\section*{Decay of the density matrix in metals}

\subsection*{Statement}

Consider independent electrons in an infinite, translationally invariant system of dimension $d=1$, 2 or 3, in equilibrium at temperature $T$ and chemical potential $\mu$. For a one-electron Hamiltonian $H$ the density matrix is the operator $f(H)$, where
\begin{equation}
f(\varepsilon)=\frac{1}{e^{(\varepsilon-\mu)/k_BT}+1}.
\end{equation}
At $T=0$ it is the projector on the states below $\mu$. Densities and density matrices are per spin; a sum over two degenerate spin directions doubles both. The chemical potential is held fixed when $T$ changes, and it defines the Fermi wave number $k_F$ and the Fermi velocity $v_F$ at every temperature. Two Hamiltonians are treated.

\emph{Free electrons} have $\varepsilon(k)=\hbar^2k^2/2m$ with $\mu=\hbar^2k_F^2/2m>0$ and $v_F=\hbar k_F/m$. The element $\rho(r,T)=\langle\mathbf r|f(H)|\mathbf 0\rangle$ depends on the distance $r=|\mathbf r|$.

\emph{The chain} has spacing $a$, one orthonormal orbital per site, zero on-site energy and nearest-neighbour matrix element $-t$ with $t>0$, so that $\varepsilon(k)=-2t\cos ka$. The band is partly filled: $\mu=-2t\cos k_Fa$ with $0<k_Fa<\pi$, and $\hbar v_F=2ta\sin k_Fa$. The element $\rho(R,T)=\langle R|f(H)|0\rangle$ connects sites $R\ge1$ spacings apart.

\paragraph{Zero temperature.} Write $\rho_0$ for $\rho$ at $T=0$. For free electrons
\begin{equation}\label{eq:bessel}
\rho_0(r)=\left(\frac{k_F}{2\pi r}\right)^{d/2}J_{d/2}(k_Fr),
\end{equation}
where $J_\nu$ is the Bessel function. With $x=k_Fr$, the density $n=\rho_0(0)$ and the spherical Bessel function $j_1(x)=(\sin x-x\cos x)/x^2$, the three cases are
\begin{equation}\label{eq:cases}
\rho_0=\begin{cases}
n\,\sin x/x, & n=k_F/\pi,\quad d=1,\\
2n\,J_1(x)/x, & n=k_F^2/4\pi,\quad d=2,\\
3n\,j_1(x)/x, & n=k_F^3/6\pi^2,\quad d=3.
\end{cases}
\end{equation}
For $x\to\infty$,
\begin{equation}\label{eq:power}
\rho_0(r)=A_d(r)\left[\cos\varphi+O(1/x)\right],
\end{equation}
with envelope and phase
\begin{equation}\label{eq:env}
A_d(r)=\frac{1}{\pi r}\left(\frac{k_F}{2\pi r}\right)^{(d-1)/2},\qquad
\varphi=k_Fr-\frac{(d+1)\pi}{4}.
\end{equation}
The envelope falls as $r^{-(d+1)/2}$, which is $r^{-2}$ in three dimensions and $r^{-3/2}$ in two. For the chain
\begin{equation}\label{eq:chain}
\rho_0(R)=\frac{\sin(k_FaR)}{\pi R}.
\end{equation}

\paragraph{Low temperature.} Define the thermal length and the reduced distance
\begin{equation}
\xi=\frac{\hbar v_F}{\pi k_BT},\qquad s=\frac{r}{\xi},
\end{equation}
with $r=Ra$ for the chain. The \emph{scaling limit} is $T\to0$ and $r\to\infty$ at fixed $s>0$ and fixed $\mu$. With $o(1)$ denoting a term that vanishes in this limit,
\begin{align}
\rho(r,T)&=A_d(r)\left[\frac{s}{\sinh s}\cos\varphi+o(1)\right],\label{eq:thermal}\\
\rho(R,T)&=\frac{1}{\pi R}\left[\frac{s}{\sinh s}\sin(k_FaR)+o(1)\right].\label{eq:thermalchain}
\end{align}
The factor $s/\sinh s$ tends to 1 for small $s$ and approaches $2se^{-s}$ for large $s$. The zero-temperature power law therefore holds for $1/k_F\ll r\ll\xi$, and for $r\gg\xi$ the envelope is proportional to
\begin{equation}\label{eq:exp}
r^{-(d-1)/2}\exp\left(-\frac{\pi k_BT\,r}{\hbar v_F}\right).
\end{equation}
For free electrons it is convenient to use the reduced temperature $\theta$, in terms of which
\begin{equation}\label{eq:theta}
\theta=\frac{\pi k_BT}{\mu},\qquad k_F\xi=\frac{2}{\theta},\qquad x=\frac{2s}{\theta}.
\end{equation}

\subsection*{First derivation: summation over the Fermi sea}

This route adds up the occupied eigenstates at $T=0$ and then obtains finite temperature as an average over Fermi energies.

\paragraph{Free electrons at $T=0$.} Plane waves diagonalise $H$, so
\begin{equation}\label{eq:fourier}
\rho(r,T)=\int\frac{d^dk}{(2\pi)^d}\,f(\varepsilon(k))\,e^{i\mathbf k\cdot\mathbf r}.
\end{equation}
At $T=0$ the integral runs over the ball $|\mathbf k|<k_F$. Let $k_Fu$ be the component of $\mathbf k$ along $\mathbf r$. The exponential is constant on each slice of fixed $u$, and the slice is a ball of dimension $d-1$ and radius $k_F\sqrt{1-u^2}$. The unit ball of that dimension has the volume $V=\pi^{(d-1)/2}/\Gamma(\frac{d+1}{2})$, equal to 1, 2 and $\pi$ for $d=1$, 2 and 3. The sine part of the exponential is odd in $u$ and drops out, leaving
\begin{equation}\label{eq:slice}
\rho_0(r)=\frac{Vk_F^d}{(2\pi)^d}\int_{-1}^{1}(1-u^2)^{(d-1)/2}\cos(xu)\,du .
\end{equation}
Poisson's integral for the Bessel function, valid for $\nu>-1/2$, is
\begin{equation}
\int_{-1}^{1}(1-u^2)^{\nu-1/2}\cos(xu)\,du
=\sqrt\pi\,\Gamma(\nu+\tfrac12)\left(\frac2x\right)^{\nu}J_\nu(x).
\end{equation}
With $\nu=d/2$ the gamma functions cancel and $\rho_0=k_F^d(2\pi x)^{-d/2}J_{d/2}(x)$, which is \eqref{eq:bessel}. Setting $x=0$ in \eqref{eq:slice} gives the three densities. The relations $J_{1/2}(x)=\sqrt{2/\pi x}\,\sin x$ and $J_{3/2}(x)=\sqrt{2x/\pi}\,j_1(x)$ then give \eqref{eq:cases}. The large-argument form
\begin{equation}
J_\nu(x)=\sqrt{\frac{2}{\pi x}}\left[\cos\left(x-\frac{\nu\pi}{2}-\frac\pi4\right)+O(1/x)\right]
\end{equation}
turns \eqref{eq:bessel} into \eqref{eq:power} and \eqref{eq:env}.

The exponent can be read from the ends of the interval in \eqref{eq:slice}. The weight is smooth in the interior, so by the endpoint theorem for Fourier integrals the leading term at large $x$ comes from $u=\pm1$. With $v=1-|u|$ the weight there is $(2v)^{(d-1)/2}$ to leading order, and
\begin{equation}\label{eq:endpoint}
\lim_{\eta\to0^+}\int_0^\infty v^{(d-1)/2}e^{-(\eta+ix)v}\,dv
=\Gamma\left(\tfrac{d+1}{2}\right)(ix)^{-(d+1)/2}.
\end{equation}
This contains both the power and the phase shift of \eqref{eq:env}. One factor $1/r$ comes from the step in the occupation, and a factor $r^{-1/2}$ from each of the $d-1$ directions in which the Fermi surface curves.

\paragraph{The chain at $T=0$.} The Bloch states with $|k|<k_F$ are occupied, and the Brillouin zone has length $2\pi/a$. Hence
\begin{equation}
\rho_0(R)=\frac{a}{2\pi}\int_{-k_F}^{k_F}e^{ikaR}\,dk=\frac{\sin(k_FaR)}{\pi R},
\end{equation}
which is \eqref{eq:chain}.

\paragraph{Temperature as an average over Fermi energies.} Since $f$ vanishes at infinite energy, $f(\varepsilon)=\int[-f'(E)]\,\Theta(E-\varepsilon)\,dE$, where $\Theta$ is the unit step. Insert this in \eqref{eq:fourier}. The double integral converges absolutely, so its order may be exchanged. With $y=(E-\mu)/k_BT$,
\begin{equation}\label{eq:average}
\rho(r,T)=\int_{-\infty}^{\infty}w(y)\,\rho_0(r;\mu+k_BTy)\,dy,\qquad
w(y)=\frac{1}{4\cosh^2(y/2)}.
\end{equation}
Here $\rho_0(r;E)$ is the zero-temperature density matrix for Fermi energy $E$, and it vanishes for $E$ below the band. The weight $w$ is even and has unit integral.

For free electrons the Fermi wave number belonging to $E$ is $k(E)=k_F\sqrt{1+\theta y/\pi}$. In the scaling limit at fixed $y$ the ratio $k(E)/k_F$ tends to 1, so the envelope is unchanged. By \eqref{eq:theta} the phase is shifted by a finite amount:
\begin{equation}\label{eq:shift}
[k(E)-k_F]\,r=\frac{2s}{\theta}\left(\sqrt{1+\frac{\theta y}{\pi}}-1\right)\longrightarrow\frac{sy}{\pi}.
\end{equation}
Thus $\rho_0(r;E)/A_d(r)-\cos(\varphi+sy/\pi)$ tends to zero for each $y$. Because $\sqrt x\,J_{d/2}(x)$ is bounded for $x>0$, the ratio $|\rho_0(r;E)|/A_d(r)$ is at most a constant times $(1+|y|)^{(d-1)/4}$ for $\theta\le1$, while $w$ falls exponentially. Dominated convergence then allows the limit to be taken under the integral. As $w$ is even, the term in $\sin\varphi$ integrates to zero, and
\begin{equation}\label{eq:dephase}
\frac{\rho(r,T)}{A_d(r)}=\cos\varphi\int_{-\infty}^{\infty}w(y)\,e^{isy/\pi}\,dy+o(1).
\end{equation}
The substitution $g=1/(e^y+1)$, for which $dg=-w\,dy$ and $e^y=(1-g)/g$, turns the remaining integral into Euler's beta integral. For real $b$ the reflection formula of the gamma function gives
\begin{equation}\label{eq:beta}
\int_{-\infty}^{\infty}w(y)\,e^{iby}\,dy=\int_0^1\left(\frac{1-g}{g}\right)^{ib}dg
=\Gamma(1+ib)\,\Gamma(1-ib)=\frac{\pi b}{\sinh\pi b}.
\end{equation}
With $b=s/\pi$ this is $s/\sinh s$, and \eqref{eq:thermal} follows. In this derivation the damping is the cancellation among oscillations whose wave numbers are spread over a range of order $k_BT/\hbar v_F$.

Equation \eqref{eq:average} holds for the chain as well. There $\pi R\rho_0(R;E)$ equals $\sin[k(E)aR]$ for $E$ inside the band and zero outside it, so its magnitude is at most 1. At the Fermi energy $dk/dE=1/\hbar v_F$, and the phase shift $[k(E)-k_F]aR$ again tends to $sy/\pi$. Dominated convergence and \eqref{eq:beta} give \eqref{eq:thermalchain}.

\subsection*{Second derivation: Green function at complex energies}

This route solves the wave equation in real space at complex energies. It obtains finite temperature first and zero temperature as a limit, without a sum over eigenstates.

\paragraph{Expansion in poles.} The Fermi function equals $\frac12-\frac12\tanh[(\varepsilon-\mu)/2k_BT]$. The partial-fraction series of the hyperbolic tangent gives, for real $\varepsilon$,
\begin{equation}\label{eq:poles}
f(\varepsilon)=\frac12+2k_BT\sum_{l=0}^{\infty}\mathrm{Re}\,\frac{1}{z_l-\varepsilon},\qquad
z_l=\mu+i\omega_l,\quad \omega_l=(2l+1)\pi k_BT.
\end{equation}
At given $\varepsilon$ all terms of the series have the same sign, so the partial sums of the right side lie between 0 and 1, and by the spectral theorem $\varepsilon$ may be replaced by $H$. Define the Green function $G(r,z)=\langle\mathbf r|(z-H)^{-1}|\mathbf 0\rangle$. Both Hamiltonians are real and symmetric, so $G(r,z^*)=G(r,z)^*$. The constant $\frac12$ is a multiple of the identity and has no element between distinct points. For $r>0$, therefore,
\begin{equation}\label{eq:sum}
\rho(r,T)=2k_BT\sum_{l=0}^{\infty}\mathrm{Re}\,G(r,z_l).
\end{equation}

\paragraph{The free Green function.} Put $z=\hbar^2k^2/2m$ with $\mathrm{Im}\,k>0$. Then $G$ is the decaying solution of
\begin{equation}
\frac{\hbar^2}{2m}\left(\nabla^2+k^2\right)G=\delta(\mathbf r).
\end{equation}
Away from the origin $r^{d/2-1}G$ obeys Bessel's equation of order $d/2-1$, whose decaying solution is the Hankel function $H^{(1)}_{d/2-1}(kr)$. The source fixes the constant: the flux of $(\hbar^2/2m)\nabla G$ out of a small sphere around the origin must be 1. The result is
\begin{equation}\label{eq:green}
G(r,z)=-\frac{im}{2\hbar^2}\left(\frac{k}{2\pi r}\right)^{d/2-1}H^{(1)}_{d/2-1}(kr).
\end{equation}
For $d=1$ this is $-ime^{ikr}/\hbar^2k$, whose slope jumps by $2m/\hbar^2$ at the origin. For $d=2$ it behaves as $(m/\pi\hbar^2)\ln r$ at small $r$, and for $d=3$ it is $-me^{ikr}/2\pi\hbar^2r$. Each has unit flux. For large $|kr|$ the form $H^{(1)}_\nu(\zeta)\sim\sqrt{2/\pi\zeta}\,e^{i(\zeta-\nu\pi/2-\pi/4)}$ gives
\begin{equation}\label{eq:greenfar}
G(r,z)=\frac{m}{\hbar^2k}\left(\frac{k}{2\pi r}\right)^{(d-1)/2}
e^{i[kr-(d+1)\pi/4]}\left[1+O(1/|kr|)\right].
\end{equation}

The wave numbers at the poles are $k_l=k_F\sqrt{1+i(2l+1)\theta}$. Their imaginary parts follow from
\begin{equation}\label{eq:bound}
\mathrm{Im}\sqrt{1+i\lambda}=\left(\frac{\sqrt{1+\lambda^2}-1}{2}\right)^{1/2}
>\frac25\min(\lambda,\sqrt\lambda),\qquad\lambda>0.
\end{equation}
The inequality holds because the left side exceeds $2/5$ at $\lambda=1$, while its ratio to $\lambda$ decreases and its ratio to $\sqrt\lambda$ increases with $\lambda$. Hence $G(r,\mu+i\omega)$ falls exponentially in $\sqrt\omega$ at large $\omega$, and \eqref{eq:sum} converges absolutely for $r>0$.

\paragraph{Zero temperature.} The poles are spaced by $2\pi k_BT$. As $T\to0$ at fixed $r$, \eqref{eq:sum} is a Riemann sum for
\begin{equation}\label{eq:axis}
\rho_0(r)=\frac1\pi\,\mathrm{Re}\int_0^\infty G(r,\mu+i\omega)\,d\omega .
\end{equation}
Change the variable to $k$, with $d\omega=-i\hbar^2k\,dk/m$. The path starts at $k_F$ and goes to infinity in the direction $e^{i\pi/4}$, and
\begin{equation}
\rho_0(r)=-\frac{(2\pi r)^{1-d/2}}{2\pi}\,\mathrm{Re}\int_{k_F}^{\infty e^{i\pi/4}}k^{d/2}H^{(1)}_{d/2-1}(kr)\,dk .
\end{equation}
By the recurrence $[\zeta^\nu H^{(1)}_\nu(\zeta)]'=\zeta^\nu H^{(1)}_{\nu-1}(\zeta)$, the integrand is the derivative of $k^{d/2}H^{(1)}_{d/2}(kr)/r$, which vanishes at the far end of the path. The lower limit leaves
\begin{equation}
\rho_0(r)=\left(\frac{k_F}{2\pi r}\right)^{d/2}\mathrm{Re}\,H^{(1)}_{d/2}(k_Fr).
\end{equation}
For positive argument the real part of $H^{(1)}_\nu$ is $J_\nu$. This proves \eqref{eq:bessel}, and with it \eqref{eq:cases}; the large-argument form of the Hankel function gives \eqref{eq:power}.

\paragraph{Low temperature.} In the scaling limit at fixed $l$,
\begin{equation}
k_lr=k_Fr+i(2l+1)s+O(\theta),\qquad k_l/k_F\to1 .
\end{equation}
At $k=k_F$ the prefactor of the exponential in \eqref{eq:greenfar}, multiplied by $2k_BT$, is $(2k_BT/\hbar v_F)\,\pi rA_d=2sA_d$. Term $l$ of \eqref{eq:sum}, divided by $A_d$, is therefore $2se^{-(2l+1)s}\cos\varphi+o(1)$.

The limit may be taken term by term. For $\theta\le1$, \eqref{eq:bound} and \eqref{eq:theta} give $r\,\mathrm{Im}\,k_l>\frac45s\sqrt{2l+1}$, and the factor $|k_l/k_F|^{(d-3)/2}$ is at most 1. The terms are thus bounded by a convergent series that does not depend on $\theta$. Summing the geometric series,
\begin{equation}\label{eq:geometric}
\frac{\rho(r,T)}{A_d(r)}=2s\cos\varphi\sum_{l=0}^{\infty}e^{-(2l+1)s}+o(1)
=\frac{s}{\sinh s}\cos\varphi+o(1),
\end{equation}
which is \eqref{eq:thermal}. The exponential in \eqref{eq:exp} is the term $l=0$, from the pole nearest the real axis.

\paragraph{Large distance at fixed temperature.} By \eqref{eq:bound}, $\mathrm{Im}\,k_l$ increases strictly with $l$ and grows as $\sqrt l$. For $r\to\infty$ at any fixed $T>0$ the terms $l\ge1$ therefore vanish relative to the envelope of the first, and
\begin{equation}\label{eq:fixed}
\rho(r,T)=\frac{2mk_BT}{\hbar^2|k_0|}\left(\frac{|k_0|}{2\pi r}\right)^{(d-1)/2}
e^{-\kappa r}\left[\cos(r\,\mathrm{Re}\,k_0+\delta)+o(1)\right].
\end{equation}
Here $o(1)$ refers to $r\to\infty$, the phase is $\delta=\frac{d-3}{2}\arg k_0-\frac{(d+1)\pi}{4}$, and $\kappa=\mathrm{Im}\,k_0$. The binomial series for $\sqrt{1+i\theta}$ gives
\begin{equation}\label{eq:kappa}
\begin{aligned}
\kappa&=k_F\left(\frac{\sqrt{1+\theta^2}-1}{2}\right)^{1/2}
=\frac1\xi\left[1-\frac{\theta^2}{8}+O(\theta^4)\right],\\
\mathrm{Re}\,k_0&=k_F\left[1+\frac{\theta^2}{8}+O(\theta^4)\right].
\end{aligned}
\end{equation}

\paragraph{The chain.} The Green function $G_R(z)=\langle R|(z-H)^{-1}|0\rangle$ obeys
\begin{equation}
zG_R+t\,(G_{R+1}+G_{R-1})=\delta_{R0}.
\end{equation}
The decaying solution is $G_R=Ce^{iq|R|}$ with $z=-2t\cos q$ and $\mathrm{Im}\,q>0$; for $\mathrm{Im}\,z>0$ one can take $0<\mathrm{Re}\,q<\pi$. The equation at $R=0$ reads $2itC\sin q=1$, so
\begin{equation}\label{eq:greenchain}
G_R(z)=\frac{e^{iq|R|}}{2it\sin q}.
\end{equation}
In \eqref{eq:axis} now $d\omega=-2it\sin q\,dq$, and $q$ runs from $q_F=k_Fa$ to $\pi/2+i\infty$. The sine cancels, and for $R\ge1$
\begin{equation}
\rho_0(R)=-\frac1\pi\,\mathrm{Re}\int_{q_F}^{\pi/2+i\infty}e^{iqR}\,dq
=\frac1\pi\,\mathrm{Re}\,\frac{e^{iq_FR}}{iR}=\frac{\sin q_FR}{\pi R},
\end{equation}
which is \eqref{eq:chain}.

At finite temperature let $q_l$ belong to $z_l$. Since $dq/dz=a/\hbar v_F$ at $z=\mu$, the scaling limit gives $q_lR=q_FR+i(2l+1)s+o(1)$. Term $l$ of \eqref{eq:sum}, multiplied by $\pi R$, becomes $2se^{-(2l+1)s}\sin q_FR+o(1)$.

Two inequalities bound the terms. First, $|2t\sin q_l|^2=|2t-z_l|\,|2t+z_l|$ shows that $|\sin q_l|\ge\sin q_F$. Second, $\omega_l=2t\sin(\mathrm{Re}\,q_l)\sinh(\mathrm{Im}\,q_l)$ implies $e^{\mathrm{Im}\,q_l}\ge1+\omega_l/2t$, so that for $R\ge2$
\begin{equation}
|e^{iq_lR}|\le\left[1+\frac{(2l+1)s\sin q_F}{R}\right]^{-R}
\le\left[1+(l+\tfrac12)\,s\sin q_F\right]^{-2}.
\end{equation}
This bound is summable and independent of $T$ at fixed $s$. The geometric series of \eqref{eq:geometric} then gives \eqref{eq:thermalchain}.

\subsection*{What each route assumes}

\paragraph{Common premises.} Both routes take independent electrons with Fermi--Dirac occupation in an infinite system without disorder. Both place $\mu$ strictly inside the band, so that $v_F>0$ and $\xi$ is a nonzero length. Equations \eqref{eq:bessel} and \eqref{eq:chain} hold at every distance at $T=0$. The power law \eqref{eq:power} needs $k_Fr\gg1$ in addition, and the factor $s/\sinh s$ needs the scaling limit.

\paragraph{The sum over the Fermi sea.} This route requires the eigenstates and the shape of the occupied region in wave-number space. The exponent $(d+1)/2$ rests on the curvature of the Fermi surface, which enters through the endpoint weight in \eqref{eq:endpoint}. For a square Fermi sea $|k_X|,|k_Y|<k_F$ in two dimensions, \eqref{eq:fourier} instead factorises into $\sin(k_FX)\sin(k_FY)/\pi^2XY$, where $X$ and $Y$ are the components of $\mathbf r$. Along an axis this falls as $1/r$, so the premise of curvature cannot be dropped.

The thermal step works with real energies. It requires that $k(E)$ be differentiable at $\mu$, since \eqref{eq:shift} replaces it by its tangent. The remainder in \eqref{eq:dephase} is small compared with $A_d$ at fixed $s$. That estimate does not determine the limit $r\to\infty$ at fixed $T$, in which $s/\sinh s$ itself tends to zero.

\paragraph{The Green function.} This route requires no eigenstates, but it needs the resolvent off the real axis. Rotational symmetry supplied it for free electrons, and the two-term characteristic equation $z=-t(e^{iq}+e^{-iq})$ supplied it for the chain. The route also uses a real symmetric $H$, distinct points, and the positions and residues of the poles of $f$.

The wave number is not linearised in \eqref{eq:sum}, so for free electrons the route also gives the fixed-temperature law \eqref{eq:fixed} and the range of the scaling form. By \eqref{eq:kappa}, to leading order in $\theta$, the phase at $r\gg\xi$ drifts from $\varphi$ by $s\theta/4$ and the exponent $\kappa r$ falls short of $s$ by $s\theta^2/8$. For $\theta\ll1$ the envelope \eqref{eq:exp} therefore holds while $s\theta^2\ll1$, and the phase of \eqref{eq:thermal} while $s\theta\ll1$.

\subsection*{A model of the Cu(111) surface-state band}

Represent the band by free electrons with $d=2$, an assumed effective mass $m=$ 0.4 $m_e$ and an assumed chemical potential 0.4 eV above the band bottom. The states are taken to be uncoupled from the bulk and to share one profile along the surface normal. That profile factors out of the density matrix, and $r$ is the distance in the plane. The numbers below belong to this model.

The Fermi wave number is 2.05 nm$^{-1}$, the Fermi velocity is 5.93 × 10⁵ m/s, and the density per spin is 0.334 nm$^{-2}$. The thermal length and the decay rate \eqref{eq:kappa} at three temperatures are:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\theta$ & $\xi$ (nm) & $\kappa\xi$\\ \hline
10 & 0.00677 & 144 & 0.999994\\
77 & 0.0521 & 18.7 & 0.999661\\
300 & 0.203 & 4.81 & 0.994938
\end{tabular}
\end{center}

For $d=2$ the average \eqref{eq:average}, written in the variable $u=k(E)/k_F$, and the pole sum \eqref{eq:sum} become
\begin{align}
\frac{\rho}{n}&=\frac{4\pi}{\theta x}\int_0^\infty u^2\,w\left(\frac{\pi(u^2-1)}{\theta}\right)J_1(xu)\,du,\label{eq:one}\\
\frac{\rho}{n}&=-\frac{4\theta}{\pi}\sum_{l=0}^\infty\mathrm{Re}\,K_0\left(-ix\sqrt{1+i(2l+1)\theta}\right),\label{eq:two}
\end{align}
where the modified Bessel function enters through $H_0^{(1)}(\zeta)=(2/i\pi)K_0(-i\zeta)$. The next table lists $10^3\rho/n$ at the radii $k_Fr=(p+\frac34)\pi$, where $\cos\varphi=(-1)^p$. The last three columns are for 300 K.

\begin{center}
\begin{tabular}{cccccc}
$p$ & $r$ (nm) & $T=0$ & Eq.~\eqref{eq:one} & Eq.~\eqref{eq:two} & Eq.~\eqref{eq:thermal}\\ \hline
3 & 5.75 & −39.50 & −31.43 & −31.43 & −31.42\\
6 & 10.3 & 16.35 & 8.303 & 8.303 & 8.285\\
11 & 18.0 & −7.116 & −1.263 & −1.263 & −1.258\\
18 & 28.7 & 3.530 & 0.1061 & 0.1061 & 0.1068
\end{tabular}
\end{center}

The two routes agree to one part in $10^5$, and at these four radii the scaling form lies within 2 per cent of them.

Suppose that a linear-scaling calculation sets $\rho$ to zero beyond a radius $r_c$. Since $(J_0^2+J_1^2)'=-2J_1^2/x$, the integral of $\rho_0^2$ over the plane equals $n$, and the fraction of it that is discarded at $T=0$ is
\begin{equation}
W=2\int_{k_Fr_c}^\infty\frac{J_1(x)^2}{x}\,dx=J_0(k_Fr_c)^2+J_1(k_Fr_c)^2\sim\frac{2}{\pi k_Fr_c},
\end{equation}
the last form holding for $k_Fr_c\gg1$. A discarded fraction of 0.01 requires a radius of about 31.1 nm in the model, and halving the fraction doubles the radius. At that radius the factor $s/\sinh s$ is 0.992 at 10 K and 0.0202 at 300 K, so the tail at the cutoff follows the power law at the lower temperature and is exponentially damped at the higher one.

The envelope of the density matrix leaves the straight line of the $r^{-3/2}$ law near $r=\xi$ and then falls exponentially, so the bend moves to shorter distances as the temperature rises. The curves show the envelope $(A_2/n)\,s/\sinh s$ of \eqref{eq:thermal} on logarithmic axes at $T=0$, 77 K and 300 K, for $m=$ 0.4 $m_e$ and $\mu=$ 0.4 eV. At both nonzero temperatures the bend comes before the cutoff $r_c=$ 31.1 nm, whereas at 10 K the thermal length of 144 nm lies beyond the range shown.

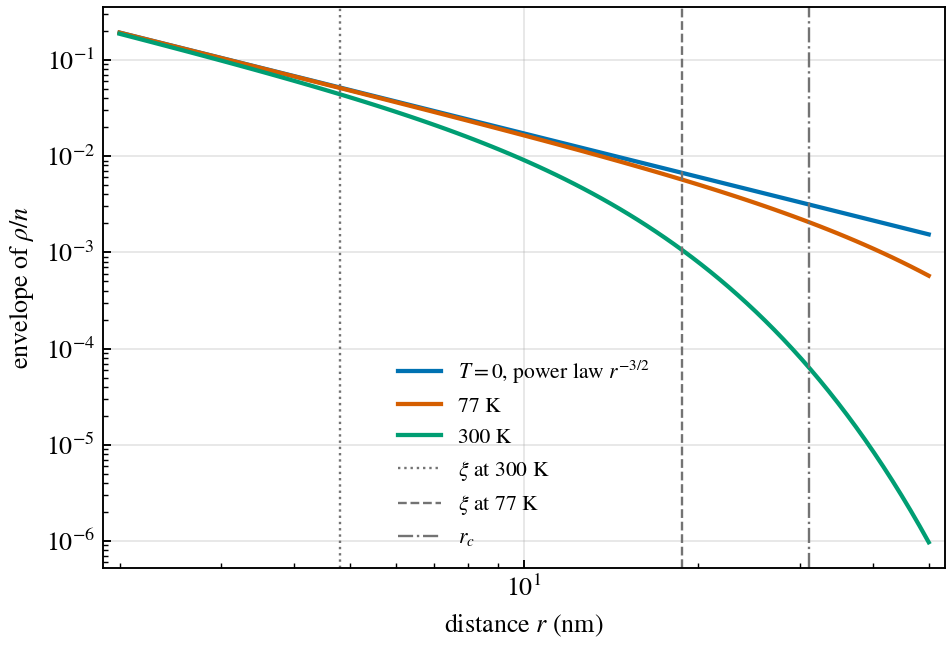

